\section*{Column tilt in oblique deposition: the tangent rule and the shadowing rule}

Consider a film of separate, leaning columns that grows on a fixed wafer, tilted with respect to the flux from a distant vapour source. Two formulas connect the lean of the columns with the tilt of the wafer. The tangent rule follows when the path of the arriving atoms is open, and the shadowing rule follows when neighbouring columns intercept all of the flux. Each is derived below from its own premises, and both are then evaluated for a model SiO$_2$ film.

\subsection*{Conventions}

The problem is treated in two dimensions, in the plane that contains the substrate normal and the direction to the source. The $x$ axis lies in the substrate and points to the source side; the $z$ axis is the outward normal. The angle of incidence $\alpha$ and the column tilt $\beta$ are both measured from the normal towards the source, with $0<\alpha<\pi/2$. Three unit vectors are used:
\begin{equation}
\mathbf s=(\sin\alpha,\cos\alpha),\qquad
\mathbf u=(-\cos\alpha,\sin\alpha),\qquad
\mathbf c=(\sin\beta,\cos\beta).
\end{equation}
The vector $\mathbf s$ points to the source, $\mathbf u$ is perpendicular to it, and $\mathbf c$ points along the column. Atoms travel along $-\mathbf s$ on parallel straight lines, so each atom keeps its coordinate $u$ along $\mathbf u$ until it lands. The flux is uniform: equal intervals of $u$ carry equal numbers of atoms per unit time.

\subsection*{The tangent rule}

Let $P$ be the top of a column at some instant. The premises for the next height increment $h$ are:
\begin{enumerate}
\item The horizontal displacement $\xi$ of the new material from $P$ is spread evenly between the normal through $P$, where $\xi=0$, and the flux line through $P$, which reaches $\xi=h\tan\alpha$ at height $h$.
\item The new top of the column lies at the mean displacement.
\item The flux line is unobstructed over the height $h$. If the free horizontal distance towards the source is $g$, this means $h\tan\alpha\le g$.
\end{enumerate}
The mean of the even distribution is
\begin{equation}
\langle\xi\rangle=\frac{1}{h\tan\alpha}\int_0^{h\tan\alpha}\xi\,d\xi=\frac{h\tan\alpha}{2}.
\end{equation}
The column moves sideways by $\langle\xi\rangle$ while it rises by $h$, so $\tan\beta=\langle\xi\rangle/h$, and
\begin{equation}
\tan\alpha=2\tan\beta_{\mathrm t}.
\label{eq:tangent}
\end{equation}
The subscript t marks the tangent rule. The result does not contain $h$, so repeated increments give a straight column. The factor 2 comes from the even spread in the first premise.

The third premise sets the range in angle:
\begin{equation}
\alpha\le\arctan\frac{g}{h}.
\end{equation}
This is the meaning of moderate incidence in this model. For a fixed ratio $g/h$ the bound lies below $\pi/2$, so the premise fails before grazing incidence is reached. A different model is then needed, one that contains the neighbours from the start.

\subsection*{Premises of the shadowing rule}

\begin{enumerate}
\item The columns form an infinite row of period $D$. Each ends in a cap that is an arc of a circle of radius $r$, and the centres of the circles lie on a line parallel to the substrate. The arc starts on the side away from the source, at the point where the flux grazes the circle, and runs over the top to the source-side foot, at the height of the centre.
\item An atom stays on the column that it meets first. Local rearrangement on a cap preserves its shape; no material passes from one column to another.
\item The row is just closed: the shadow edge of each cap passes through the source-side foot of the next cap behind it.
\item All caps shift together along $\mathbf c$. The axis drawn from the centre of a cap along $\mathbf c$ meets the cap at the point that divides the captured flux into two equal halves.
\end{enumerate}
The last premise expresses balanced growth: equal amounts of material arrive on the two sides of the axis.

\subsection*{Step 1: the flux captured by one cap}

Place the origin at the centre of one cap. A point on the cap is $r\mathbf n$, with the outward normal $\mathbf n=(\sin\theta,\cos\theta)$. Its coordinate across the flux and its exposure to the flux are
\begin{equation}
u=r\,\mathbf u\cdot\mathbf n=r\sin(\alpha-\theta),\qquad
\mathbf s\cdot\mathbf n=\cos(\alpha-\theta).
\end{equation}
The exposure vanishes at the grazing point, $\theta=\alpha-\pi/2$, and the foot has $\theta=\pi/2$. Between them $\cos(\alpha-\theta)\ge0$, so the whole cap faces the source. This lit arc runs over
\begin{equation}
\alpha-\frac{\pi}{2}\le\theta\le\frac{\pi}{2}.
\end{equation}
At its lower limit in $\theta$ the flux grazes the cap, and $u=r$. At its upper limit lies the source-side foot, the point $(r,0)$, where $u=-r\cos\alpha$. An arc element $r\,d\theta$ intercepts the flux width $r\cos(\alpha-\theta)\,d\theta$, so the total captured width is
\begin{equation}
w=\int_{\alpha-\pi/2}^{\pi/2}r\cos(\alpha-\theta)\,d\theta=r(1+\cos\alpha).
\label{eq:width}
\end{equation}

\subsection*{Step 2: closing the row}

The next cap towards the source has its centre at $(D,0)$, whose coordinate across the flux is $-D\cos\alpha$. The grazing ray on that cap has $u=r-D\cos\alpha$. By the third premise this ray passes through the foot of the cap at the origin:
\begin{equation}
r-D\cos\alpha=-r\cos\alpha
\quad\Longrightarrow\quad
r=\frac{D\cos\alpha}{1+\cos\alpha}.
\label{eq:radius}
\end{equation}
Equivalently, $D=r+r/\cos\alpha$: the shadow extends $r/\cos\alpha$ behind the centre of a cap, and the next cap needs a further $r$ from its foot to its centre. Since $\cos\alpha<1$, it follows that $D>2r$, and the caps do not overlap.

Combining (\ref{eq:width}) and (\ref{eq:radius}) gives $w=D\cos\alpha$. This is the flux width available to one period of the substrate. The strips of $u$ captured by successive caps therefore join without gap or overlap, and the caps collect the whole flux.

\subsection*{Step 3: the direction of the axis}

The axis meets the cap at $\theta=\beta$. By the fourth premise, the flux captured between the grazing point and the axis is half of $w$:
\begin{equation}
\int_{\alpha-\pi/2}^{\beta}r\cos(\alpha-\theta)\,d\theta
=r\left[1-\sin(\alpha-\beta)\right]
=\frac{r(1+\cos\alpha)}{2}.
\end{equation}
The radius cancels, leaving
\begin{equation}
\sin(\alpha-\beta)=\frac{1-\cos\alpha}{2}.
\label{eq:sine}
\end{equation}
Because $\theta=\beta$ lies on the lit arc, $\alpha-\beta$ lies between $\alpha-\pi/2$ and $\pi/2$. The sine is increasing there, so the principal value of the arcsine is the solution:
\begin{equation}
\beta_{\mathrm s}=\alpha-\arcsin\frac{1-\cos\alpha}{2}.
\label{eq:shadow}
\end{equation}
This is the shadowing rule, marked by the subscript s. The same result can be read from the strip of captured flux. Its edges are $u=r$ and $u=-r\cos\alpha$, its middle is $u=r(1-\cos\alpha)/2$, and the axis point has $u=r\sin(\alpha-\beta)$.

The tilt lies between the normal and the flux. The right side of (\ref{eq:sine}) equals $\sin^2(\alpha/2)$, which is positive. It is smaller than $\sin\alpha=2\sin(\alpha/2)\cos(\alpha/2)$, because $\tan(\alpha/2)<1<2$. Hence $0<\alpha-\beta_{\mathrm s}<\alpha$, or $0<\beta_{\mathrm s}<\alpha$.

\subsection*{Step 4: the pattern sustains itself}

The derivation used one position of the caps. It remains to show that the growing column bodies leave the capture pattern unchanged.

A common shift of all caps preserves their separations, so (\ref{eq:radius}) continues to hold. The bodies left below the caps consist of points displaced from the lit arcs along $-\mathbf c$. Since
\begin{equation}
\mathbf u\cdot\mathbf c=\sin(\alpha-\beta)>0,
\end{equation}
such a displacement lowers $u$. No body rises above the grazing ray of its own cap, so columns nearer the source do not shade the lit arc behind them.

Columns farther from the source do not shade it either. At and above the line of centres, their points satisfy $x\le -D+r<-r$. Every point of the lit arc has $x\ge-r$, and a line from it towards the source leads to larger $x$ and larger $z$.

A column does not shade its own lit arc. On that arc, $\theta-\beta$ lies between $(\alpha-\beta)-\pi/2$ and $\pi/2-\beta$, so $\mathbf c\cdot\mathbf n=\cos(\theta-\beta)>0$, while $\mathbf s\cdot\mathbf n\ge0$. If the line from a lit point towards the source met the body, some positive displacement along $\mathbf s$ plus a non-negative one along $\mathbf c$ would lead back to the arc. The two vectors make an acute angle with each other, and neither points inward at the starting point, so this displacement increases the distance from the centre beyond $r$. The line therefore stays clear of the body.

The side wall below the source-side foot has $u<-r\cos\alpha$. Rays with these values of $u$ belong to the strips of caps nearer the source and stop there. The wall is in shadow, and growth continues on the caps.

\subsection*{Step 5: grazing limit and sensitivity}

As $\alpha\to\pi/2$, the cosine vanishes and (\ref{eq:shadow}) gives
\begin{equation}
\beta_{\mathrm s}\to\frac{\pi}{2}-\arcsin\frac12=\frac{\pi}{3},
\end{equation}
which is 60$^\circ$. The tangent formula tends to $\pi/2$ in the same limit. In the shadowing model the reason for the finite limit is visible on the cap: the flux is then parallel to the substrate and strikes the cap between $u=0$ and $u=r$. The middle ray lands at $u=r/2$, at an angle $\pi/6$ above the substrate.

Differentiating both rules gives the response of the tilt to an error in the wafer angle:
\begin{equation}
\frac{d\beta_{\mathrm s}}{d\alpha}=1-\frac{\sin\alpha}{2\cos(\alpha-\beta_{\mathrm s})},
\qquad
\frac{d\beta_{\mathrm t}}{d\alpha}=\frac{2}{1+3\cos^2\alpha}.
\label{eq:slopes}
\end{equation}
From (\ref{eq:sine}), $\sin(\alpha-\beta_{\mathrm s})<1/2$, hence $\cos(\alpha-\beta_{\mathrm s})>\sqrt3/2$. The first slope is thus larger than $1-1/\sqrt3$ and is positive. The tilt rises steadily with $\alpha$ and stays below $\pi/3$.

\subsection*{Step 6: where the two formulas cross}

Let $C=\cos\alpha$. For the tangent rule, the subtraction formula for the tangent gives
\begin{equation}
\tan(\alpha-\beta_{\mathrm t})=\frac{\tan\alpha}{2+\tan^2\alpha},
\qquad
\sin(\alpha-\beta_{\mathrm t})=\frac{C\sqrt{1-C^2}}{\sqrt{1+3C^2}}.
\end{equation}
Equating this sine with $(1-C)/2$, squaring the positive sides and dividing by $1-C$ gives
\begin{equation}
4C^2(1+C)=(1-C)(1+3C^2)
\quad\Longrightarrow\quad
7C^3+C^2+C-1=0.
\end{equation}
The cubic increases for $C>0$, from $-1$ at $C=0$ to 8 at $C=1$, so the formulas cross once, at $\alpha=$ 66.5$^\circ$. Below this angle the cubic is positive and $\beta_{\mathrm s}>\beta_{\mathrm t}$; above it, $\beta_{\mathrm s}<\beta_{\mathrm t}$. The crossing compares two formulas. The choice between them rests on their premises: an open flux path for one, a closed row for the other.

The plot below shows the column tilt from both formulas against the angle of incidence. Between normal incidence and the crossing at 66.5$^\circ$, the shadowing rule gives the visibly larger tilt. Beyond the crossing the tangent rule rises steeply, while the shadowing rule stays below its grazing limit of 60$^\circ$.

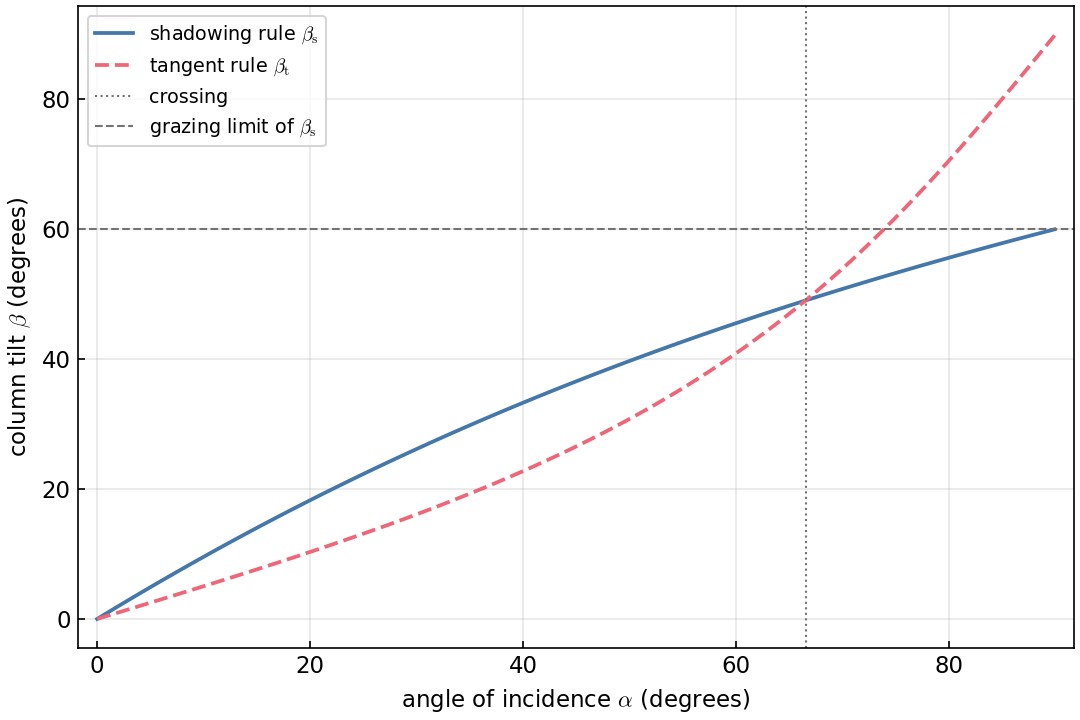

\subsection*{Step 7: filling and deposited dose}

The shadowing model also fixes how much material the columns contain. The two edges of a column are traced by the ends of its cap, the foot $(r,0)$ and the grazing point $r(-\cos\alpha,\sin\alpha)$. Projecting the grazing point along $-\mathbf c$ onto the line of centres gives the horizontal width of the column:
\begin{equation}
b=r\left(1+\cos\alpha+\sin\alpha\tan\beta_{\mathrm s}\right).
\end{equation}
With (\ref{eq:radius}) and $\sin\alpha/(1+\cos\alpha)=\tan(\alpha/2)$, the filled fraction of a horizontal cut below the caps is
\begin{equation}
f=\frac{b}{D}=\cos\alpha\left[1+\tan\frac{\alpha}{2}\tan\beta_{\mathrm s}\right].
\label{eq:fill}
\end{equation}

Suppose the film gains height $H$ in this steady growth. Let $t_0$ be the thickness that the same dose would add to a flat surface facing the source, with full sticking and the same density as the columns. Each period receives the area $D\cos\alpha\,t_0$ of material in the plane, and the column gains the area $bH$. Conservation of material gives
\begin{equation}
t_0=\frac{fH}{\cos\alpha}=H\left[1+\tan\frac{\alpha}{2}\tan\beta_{\mathrm s}\right].
\label{eq:dose}
\end{equation}

\subsection*{Illustration: a model SiO$_2$ film at oblique incidence}

Consider SiO$_2$ columns grown at $\alpha=$ 85$^\circ$ under the premises of the shadowing rule. The assumed column period is $D=$ 100 nm, and the assumed height gained in steady growth is $H=$ 500 nm. No material constant of SiO$_2$ enters the calculation; the results belong to the model.

First, $\cos\alpha=$ 0.0872, so the right side of (\ref{eq:sine}) is 0.456. Its arcsine is 27.2$^\circ$. The shadowing rule gives
\[
\beta_{\mathrm s}=\text{57.8}^\circ .
\]
Inserting the same incidence angle into the tangent formula gives 80.1$^\circ$. Its premise of an open path would require a free distance $g$ of at least 11.4 times the height increment $h$.

Over the height $H$, the columns shift sideways by $H\tan\beta_{\mathrm s}=$ 795 nm under the shadowing rule, whereas the tangent formula would give 2860 nm. From (\ref{eq:slopes}), a small error in wafer angle is multiplied by 0.440 in the shadowing rule and by 1.96 in the tangent rule.

Equation (\ref{eq:radius}) gives a cap radius of 8.02 nm. The filled fraction from (\ref{eq:fill}) is 0.214, and the dose from (\ref{eq:dose}) corresponds to $t_0=$ 1230 nm on a flat surface facing the source. For this closed row, the predicted column tilt is 57.8$^\circ$ from the wafer normal.